Partial coordination number from a weighted total distribution function: the In–O peak of amorphous In₂O₃

1. Statement

Consider a large, homogeneous and isotropic sample without long-range order, with ρ₀ atoms per unit volume. Species i has the atomic fraction c_i and the scattering factor f_i. The scattering factors are taken as real, positive and independent of the wave-vector transfer Q = (4π/λ) sin θ, where λ is the wavelength and 2θ the scattering angle. The composition averages are ⟨f⟩ = Σ c_i f_i and ⟨f²⟩ = Σ c_i f_i².

Let R_ij(r) dr be the mean number of j atoms at distances between r and r + dr from an i atom, the central atom not counted. The partial coordination number N_ij, the number of j around i, is the integral of R_ij over a chosen window of distances. The normalised total radial distribution function is

R(r) = Σ_i Σ_j c_i f_i f_j R_ij(r)/⟨f⟩²,  (1)

where both sums run over all species. An i–j peak is called isolated if every partial function other than R_ij and R_ji vanishes in its window. Its area A is the integral of R(r) over the window, a pure number.

For an isolated peak of two different species,

N_ij = A⟨f⟩²/(2 c_i f_i f_j),  N_ji = (c_i/c_j) N_ij.  (2)

For an isolated peak of a single species,

N_ii = A⟨f⟩²/(c_i f_i²).  (3)

The function R follows from the intensity I(Q) of single, elastic scattering, taken per atom, in units of the scattering by one electron and without the forward beam. With the Faber–Ziman structure factor S = 1 + (I − ⟨f²⟩)/⟨f⟩² and the reduced function F(Q) = Q[S(Q) − 1],

G(r) = (2/π) ∫₀^∞ F(Q) sin(Qr) dQ,  R(r) = r G(r) + 4πρ₀r².  (4)

2. Proof

For single elastic scattering averaged over orientations, the Debye equation gives the intensity per atom of a sample of N_a atoms as

I(Q) = (1/N_a) Σ_k Σ_l f_k f_l sin(Qr_kl)/(Qr_kl),

where k and l label atoms and r_kl is their distance. The terms with k = l add up to ⟨f²⟩. The others are sorted by species and distance. There are N_a c_i atoms of species i, each with R_ij(r) dr partners of species j in the shell dr, so that by the definition (1)

I(Q) − ⟨f²⟩ = ⟨f⟩² ∫₀^∞ R(r) [sin(Qr)/(Qr)] dr.

Without long-range order R_ij tends to 4πr²ρ₀c_j at large r. Because Σ_i Σ_j c_i c_j f_i f_j = ⟨f⟩², the function R tends to 4πρ₀r², which is the sense in which it is normalised. This limiting part describes a uniform body, whose scattering contracts into the forward beam as the sample grows. Removing it and multiplying by Q/⟨f⟩² leaves

F(Q) = ∫₀^∞ [R(r)/r − 4πρ₀r] sin(Qr) dr.

The bracket does not depend on Q, since the weights f_i f_j/⟨f⟩² do not. Inversion of the sine transform therefore gives (4). A factor that depends on Q but is common to all the f_i cancels from the weights and leaves the argument unchanged.

Next count the i–j pairs with separations in dr. Starting from the i atoms there are N_a c_i R_ij dr of them, and starting from the j atoms there are N_a c_j R_ji dr. These are the same pairs, so

c_i R_ij(r) = c_j R_ji(r).

In the window of an isolated peak with i ≠ j, the double sum (1) has two terms, (i, j) and (j, i), and the pair count makes them equal:

R(r) = 2 c_i f_i f_j R_ij(r)/⟨f⟩².

Integration over the window gives A = 2 c_i f_i f_j N_ij/⟨f⟩², the first part of (2). Integration of the pair count gives the second part. For i = j the double sum has the single term (i, i), and the same integration gives (3).

3. The inverse problem

The sample is a model of amorphous In₂O₃ with c_In = 2/5 and c_O = 3/5. Its X-ray scattering factors are assumed equal to the atomic numbers, f_In = 49 and f_O = 8, and its first peak is assumed to be an isolated In–O peak. Then ⟨f⟩ = 24.4, and (2) becomes

N_InO = κA,  κ = ⟨f⟩²/(2 c_In f_In f_O) = 1.898.  (5)

The density ρ₀ = 0.075 Å⁻³ and the scattering data that follow are made for the exercise and rounded as data are. All values inferred from them belong to this model sample.

The function F is sampled at Q_m = mΔQ for m = 1, …, K − 1, with K = 200 and Q_max = KΔQ = 31.4 Å⁻¹. Each value has an independent Gaussian error of standard deviation s_F = 0.05 Å⁻¹. The function G is assumed to vanish beyond r = π/ΔQ, so that the integral in (4) can be replaced by the Fourier sine series on that interval. The series is cut at Q_max and evaluated at r_n = nh, with the step h = π/Q_max = 0.1 Å:

G_n = (2ΔQ/π) Σ_m F(Q_m) sin(Q_m r_n).  (6)

Nine points cover the first peak. The window extends half a step beyond the outer ones, from 1.65 Å to 2.55 Å.

n    r_n (Å)    G_n (Å⁻²)
17    1.70    -1.56
18    1.80    -1.71
19    1.90    -1.32
20    2.00    0.27
21    2.10    2.39
22    2.20    2.04
23    2.30    -0.55
24    2.40    -2.03
25    2.50    -2.29

The unknowns are the position and width of the peak and the coordination numbers N_InO and N_OIn, each with its uncertainty.

The errors η_n of the G_n are independent and have the common standard deviation

s = (s_F/h) √(2/K) = 0.050 Å⁻².  (7)

To prove this, note that Q_m r_n = πmn/K. For n and n′ between 1 and K − 1, the sum over m of sin(πmn/K) sin(πmn′/K) equals K/2 if n = n′ and zero otherwise. By (6), different η_n are then uncorrelated and, being Gaussian, independent. Each has the variance (2ΔQ/π)² (K/2) s_F², and ΔQ = π/(Kh) turns this into (7).

4. Solution

Adding the density term to the data gives the function T = R/r:

T_n = G_n + 4πρ₀r_n.

At fixed ρ₀ the T_n have the same errors as the G_n, so the maximum-likelihood fit is a least-squares fit with equal weights. The peak of T is assumed to be Gaussian,

T(r) = Bφ,  φ = exp(−u²/2)/(√(2π) σ),  u = (r − r₀)/σ,  (8)

with the strength B, the centre r₀ and the width σ as parameters. Integrals of this model are taken over the whole r axis. They give ∫T dr = B and

A = ∫ rT dr = Br₀.  (9)

The mean In–O distance is ∫ r²T dr/A = r₀ + σ²/r₀.

Starting values come from the moments of the data:

B ≈ h Σ T_n,  A ≈ h Σ r_n T_n,  r₀ ≈ A/B,  σ² ≈ (h/B) Σ (r_n − r₀)² T_n.

These sums give B = 1.305 Å⁻¹, A = 2.792, r₀ = 2.139 Å and σ = 0.112 Å. The sum for A is the midpoint rule for the area and uses no peak shape. With (5) it gives the first estimate N_InO = 5.30.

For the fit, collect the parameters in the column p = (B, r₀, σ). Let J be the matrix of the derivatives of (8) with respect to them, with one row for each r_n:

row n of J = (φ, Buφ/σ, B(u² − 1)φ/σ) at r = r_n.

Let e be the column of residuals, data minus model. A small change δp alters the residuals to e − Jδp, and their sum of squares is least for

δp = Pe,  P = M⁻¹Jᵀ,  M = JᵀJ.  (10)

This Gauss–Newton step is applied three times, with J and e recomputed each time. A fourth step would move each parameter by less than a hundredth of its standard deviation, which is derived in section 5. The fitted values are

B = 1.306 Å⁻¹,  r₀ = 2.140 Å,  σ = 0.1104 Å.

n    T_n (Å⁻²)    fitted T (Å⁻²)
17    0.04    0
18    -0.01    0.04
19    0.47    0.45
20    2.15    2.12
21    4.37    4.42
22    4.11    4.06
23    1.62    1.64
24    0.23    0.29
25    0.07    0.02

Equations (9), (5) and (2) now give

A = 2.793,  N_InO = 5.30,  N_OIn = 3.54.

Three checks test the fit against its premises. First, the residuals give χ² = Σ e_n²/s² = 7.2. Nine data and three parameters leave six degrees of freedom, for which χ² has the mean 6 and the standard deviation √12. The value found lies within one standard deviation of the mean.

Second, the part of the area (9) that lies outside the window is a fraction 1.3 × 10⁻⁴ of the whole. Integrating over the whole axis thus changes A by less than a thousandth.

The fit of the Gaussian (8) to the nine values T_n, formed with ρ₀ = 0.075 Å⁻³, is plotted together with the limits of the window. The points follow the curve, centred at r₀ = 2.140 Å with the width σ = 0.1104 Å, with residuals of the order of s = 0.050 Å⁻². At both limits the curve has fallen well below s, so the window holds practically the whole peak.

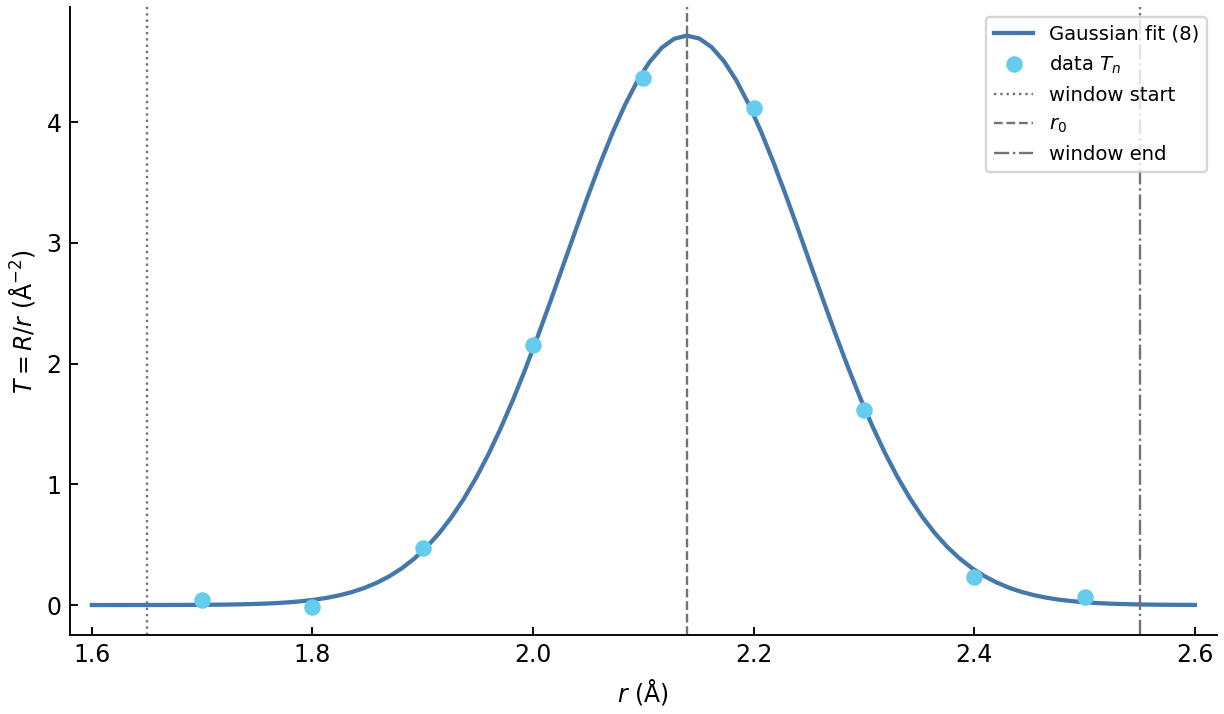

Third, the cut at Q_max can be bounded. The sine transform of (8) is B exp(−σ²Q²/2) sin(Qr₀), and F is assumed to consist of this term beyond Q_max. In the series (6) the term m = K vanishes at every r_n. In the later terms replace both sines by 1 and bound the decreasing sum by its integral. The omitted part of any G_n is then at most

(2B/π) ∫ exp(−σ²Q²/2) dQ = √(2/π) (B/σ) erfc(σQ_max/√2),

where the integral runs from Q_max to infinity. This bound is 0.0049 Å⁻², less than a fifth of s.

5. Propagation of errors

Five errors are considered, each defined as the value used minus the true value:

– the noise η_n of the data;
– an error δρ₀ of the density;
– a scale error ε, which multiplies all G_n by 1 + ε;
– an error δt of the ratio t = f_O/f_In used in κ;
– an error δc of the fraction c = c_In used in κ, with c_O = 1 − c.

Write a for the column (r₀, B, 0), which is the gradient of A with respect to p, and r for the column of the r_n. To first order in the errors, N = N_InO changes by

δN/N = aᵀPη/A + γ δρ₀/ρ₀ + (1 − γ)ε + (2y − 1) δt/t + [2(f_In − f_O)/⟨f⟩ − 1/c] δc,  (11)

where

γ = Vρ₀/A,  V = 4π aᵀPr,  y = c_O f_O/⟨f⟩.

The noise alone gives the parameters and the area the variances

cov(p) = s²M⁻¹,  var(A) = s² aᵀM⁻¹a.  (12)

Proof. By (10), a small change δT of the data moves the fitted parameters by PδT and the area by aᵀPδT. For the noise, the covariance of η is s² times the unit matrix, and PPᵀ = M⁻¹, which gives (12).

The density error adds 4πr_n δρ₀ to T_n. The scale error adds εG_n = ε(T_n − 4πρ₀r_n). Together with the noise,

δT = η + εT + 4π(δρ₀ − ερ₀) r.  (13)

The fitted curve is B times the first column of J, PJ is the unit matrix, and Pe = 0 at the minimum. Hence PT = (B, 0, 0) and aᵀPT = A. Applying aᵀP to (13) gives

δA = aᵀPη + εA + V(δρ₀ − ερ₀),

and division by A yields the first three terms of (11).

The remaining terms come from the conversion factor, which can be written as

κ = [c + (1 − c)t]²/(2ct).

Its logarithmic derivatives are

∂ ln κ/∂ ln t = 2(1 − c)t/[c + (1 − c)t] − 1 = 2y − 1,

∂ ln κ/∂c = 2(1 − t)/[c + (1 − c)t] − 1/c = 2(f_In − f_O)/⟨f⟩ − 1/c.

Since δN/N = δA/A + δκ/κ, this completes the proof of (11). For N_OIn = cN/(1 − c) the same equation holds with −1/c replaced by +1/(1 − c).

Closed forms. When the sums over n are replaced by integrals over r divided by h, the noise and the density enter through a single volume Λ:

var(A) = Λhs²,  V = 4πΛ,  Λ = √π σ(3r₀² + 4σ²).  (14)

To show this, use ∫φ² dr = 1/(2√π σ). With φ² as the weight, the means of u² and u⁴ are 1/2 and 3/4, and odd powers average to zero. In units of 1/(2√π σh), the nonzero elements of the symmetric matrix M are therefore

M₁₁ = 1,  M₂₂ = B²/(2σ²),  M₃₃ = 3B²/(4σ²),  M₁₃ = −B/(2σ).

Inverting the matrix and inserting it in (12) gives

var(B) = 3√π σhs²,  var(r₀) = var(σ) = 4√π σ³hs²/B².

The centre is uncorrelated with the other two parameters, while B and σ have the correlation coefficient 1/√3. Then var(A) = r₀² var(B) + B² var(r₀), which is the first part of (14). The elements of hJᵀr become the derivatives of ∫ rT dr = Br₀ with respect to p, so Jᵀr = a/h. It follows that V = 4π aᵀM⁻¹a/h = 4πΛ.

For the present data the nine-point sums give a standard deviation of A of 0.0260 and V = 33.9 Å³. The closed forms give 0.0260 and 33.9 Å³, and both agree with the sums to within one percent.

The shape-free estimate A ≈ h Σ r_n T_n is linear in the data, and it obeys the first two relations of (14) with Λ = h Σ r_n². This volume is 4.03 Å³, against Λ = 2.70 Å³ for the fit. The assumption of a Gaussian shape thus lowers the sensitivity to both the noise and the density.

Overlap. If the window also holds N_InIn indium neighbours per In atom and N_OO oxygen neighbours per O atom, their areas add to A according to (3). Multiplying these areas by κ shows that (5) then overestimates N_InO by

[f_In/(2f_O)] N_InIn + [c_O f_O/(2c_In f_In)] N_OO.

The two coefficients are 3.06 and 0.122. One In–In neighbour in the window therefore shifts the result more than one O–O neighbour does. Under the premise of an isolated peak both contributions are zero.

6. Error budget and result

The standard deviations of the four errors other than the noise are assumed to be 2 % for the density, 3 % for the scale, 3 % for t and 0.005 for c. All five errors are assumed independent, so the terms of (11) add in quadrature. The entries below use the nine-point sums.

Source    coefficient in (11)    contribution to δN/N (%)
noise    –    0.93
density    0.910    1.82
scale    0.090    0.27
ratio t    −0.607    1.82
fraction c    0.861    0.43
total    –    2.78

The scale error has a small coefficient, below one fifth, because its two effects oppose each other. A positive ε enlarges the peak, but it also deepens the negative baseline −4πρ₀r of G, which the fixed density term then fails to restore. The coefficients of scale and density add up to 1, since equal relative errors in both multiply the whole of T by one factor.

The density and the ratio t each contribute more than the noise. With noise-free data the total would still be 2.62 %.

The centre and the width do not depend on κ, and the term εT in (13) does not move them. Their variances are the diagonal elements of (12) plus the contribution of 4π(δρ₀ − ερ₀)Pr. With all errors included, and each uncertainty given as one standard deviation, the model sample has

r₀ = (2.1396 ± 0.0012) Å,
σ = (0.1104 ± 0.0027) Å,
N_InO = 5.30 ± 0.15,
N_OIn = 3.54 ± 0.13.

Its mean In–O distance is 2.145 Å. The mean number of oxygen atoms around indium lies 4.7 standard deviations below six. If every In atom is assumed to have either five or six oxygen neighbours, the fraction with five is 6 − N_InO = 0.70 ± 0.15.